**Substrate effusivity from the short-delay ratio: a two-site model**

A train of heating pulses reads a substrate on two time scales. The temperature jump at each pulse measures the heat capacity of the metal film, and the slow response at the modulation frequency measures the substrate. Their ratio gives the effusivity e = √(κc), with κ the conductivity and c the volumetric heat capacity of the substrate.

**Premises and conventions**

Heat flows in one dimension. The film, of thickness h and volumetric heat capacity C_m, has a uniform temperature and the areal heat capacity C_f = h C_m. Pulses of negligible duration arrive with period t_rep. The modulated part of the absorbed energy per area is the real part of q exp(iω₀t), with q real. The reflectance change is proportional to the film temperature, so its coefficient cancels in a ratio.

Let θ(t) be the film temperature after a single pulse of unit energy per area, with θ(0⁺) = 1/C_f. A probe that arrives just after a pump pulse sees the complex amplitude

A(0⁺) = q Σₙ θ(n t_rep) exp(−inx), n = 0, 1, 2, …, x = ω₀t_rep.

A probe just before the pulse lacks the term n = 0. The jump is therefore q/C_f, real and in phase. The out-of-phase magnitude is B = −Im A(0⁺), and the ratio is ρ = (q/C_f)/B. The statement to be examined is

ρ₀ = t_rep e √(2ω₀)/(h C_m).

**One site for the substrate**

In a half-space the wave exp(iω₀t − z√(iω₀c/κ)) carries the surface flux e√(iω₀) per unit surface temperature. Since √i = (1 + i)/√2,

e√(iω₀) = G + iω₀C_s, G = e√(ω₀/2), C_s = e/√(2ω₀).

At ω₀ a single site of areal heat capacity C_s, with a conductance G to a bath, thus loads the film exactly as the half-space does. With a contact conductance K between film and site, the temperatures T₁ (film) and T₂ (site), measured from the bath, obey between pulses

C_f dT₁/dt = −K(T₁ − T₂)
C_s dT₂/dt = K(T₁ − T₂) − G T₂.

For every finite K the pulse first heats the film alone, so the jump stays q/C_f. Now let K → ∞, the limit of vanishing interface drop. Film and site then share the pulse energy before the next pulse arrives and cool together:

θ(t) = exp[−Gt/(C_f + C_s)]/(C_f + C_s), t > 0.

Define r = C_f/C_s. Because G = ω₀C_s, the decay over one period is exp(−a) with a = x/(1 + r). The geometric series gives

Σₙ exp(−na) sin(nx) = S(a), S(a) = sin x / {2[cosh a − cos x]}.

Hence B = q S(a)/(C_f + C_s), and the model is solved for 0 < x < π:

**ρ = [(1 + r)/r] · 2[cosh(x/(1 + r)) − cos x]/sin x.**

**Recovering the statement**

In the same variables ρ₀ = 2x/r. For x → 0 at fixed r, expansion of the closed form gives

ρ/ρ₀ → 1 + r²/[2(1 + r)].

There is no term linear in r. As r → 0 the right side becomes 1, so the two-site model reproduces ρ₀ with its full prefactor. The two limits state the premises: a pulse period short against 1/ω₀, and a film whose heat capacity is small against C_s.

**The half-space under the same pulses**

For a film in ideal contact with a half-space, the Laplace transform of θ is 1/(pC_f + e√p). Its inverse is

θ(t) = (1/C_f) exp(t/τ) erfc(√(t/τ)), τ = (C_f/e)²,

which is a continuous sum of decays:

θ(t) = (2/(πC_f)) ∫₀^∞ exp(−v²t/τ)/(1 + v²) dv.

Each decay contributes the same function S. With t_rep/τ = 2x/r²,

1/ρ_half = (2/π) ∫₀^∞ S(2xv²/r²)/(1 + v²) dv.

Substitute v = ry/√2. The argument of S becomes xy², and x S(xy²) → 1/(1 + y⁴) as x → 0. For 0 < x ≤ π/2 the function x S(xy²) is bounded by 1/(y⁴ + 4/π²), which is integrable, so the limit may be taken under the integral. For x → 0 and r → 0,

1/ρ_half ≃ (√2 r/(πx)) ∫₀^∞ dy/(1 + y⁴) = r/(2x) = 1/ρ₀,

because the integral equals π/(2√2). The half-space and the two-site model have the same leading ratio.

**Numbers for a metal film on glass**

Take a model metal film of 60 nm on a model glass, modulated at 2 MHz, with a pulse period of 12.5 ns. The assumed parameters are C_m = 2.5 MJ/(m³ K), c = 2 MJ/(m³ K) and κ = 1 W/(m K). The results below belong to this model. They give

- e = 1414 J/(m² K s^½)
- C_f = 0.150 J/(m² K) and C_s = 0.282 J/(m² K)
- G = 3.54 MW/(m² K)
- r = 0.532 and x = 0.157.

The leading formula gives ρ₀ = 0.591, the two-site model ρ = 0.647 and the half-space ρ_half = 0.649.

To follow the approach to the limit, multiply both h and t_rep by a factor λ at fixed ω₀. This leaves ρ₀ unchanged and scales r and x by λ.

| λ | ρ/ρ₀, two sites | ρ_half/ρ₀, half-space |
|---|---|---|
| 1 | 1.0955 | 1.0986 |
| 1/10 | 1.0014 | 1.0016 |
| 1/100 | 1.0000 | 1.0000 |

In the last row both columns agree with 1 to within one part in a thousand.

The ratio ρ/ρ₀ is plotted against the film thickness h for both models in ideal contact, with the pulse period held at 12.5 ns, the modulation frequency at 2 MHz and the material parameters as above. Both curves rise further above the leading formula as the film thickens, and they stay close to each other over the whole range.

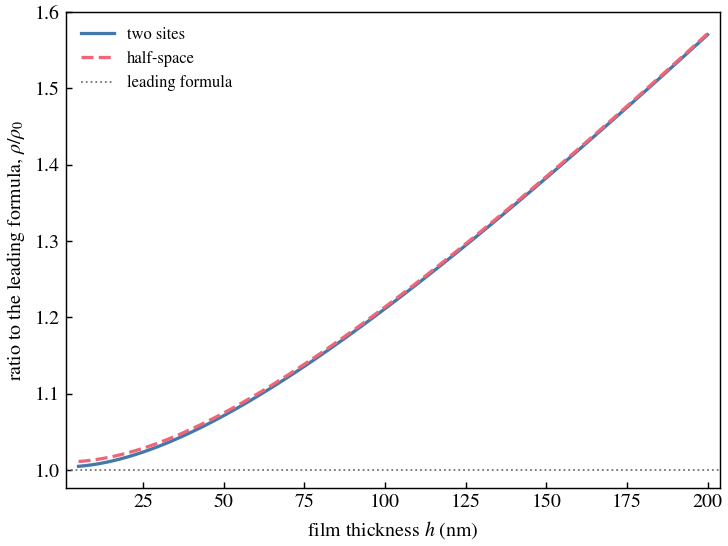

A finite contact is included by keeping K in the two balance equations. Write them as dT/dt = −MT, where T = (T₁, T₂) and

M = [[K/C_f, −K/C_f], [−K/C_s, (K + G)/C_s]].

Summing the pulses as a matrix geometric series gives

1/ρ = −Im {[1 − exp(−ix) exp(−M t_rep)]⁻¹}₁₁.

For an assumed K = 200 MW/(m² K) this yields ρ = 0.641, which is lower than the ideal-contact value of the same two-site model.

**Reading the effusivity**

Solving the leading formula for e gives

e_app = ρ h C_m/(t_rep √(2ω₀)).

Applied to the ideal-contact two-site ratio at λ = 1, it returns e_app = 1549 J/(m² K s^½), which differs from the input e by 9.6 percent. Solving the closed form for e instead, with r = h C_m √(2ω₀)/e, removes this difference within the two-site model.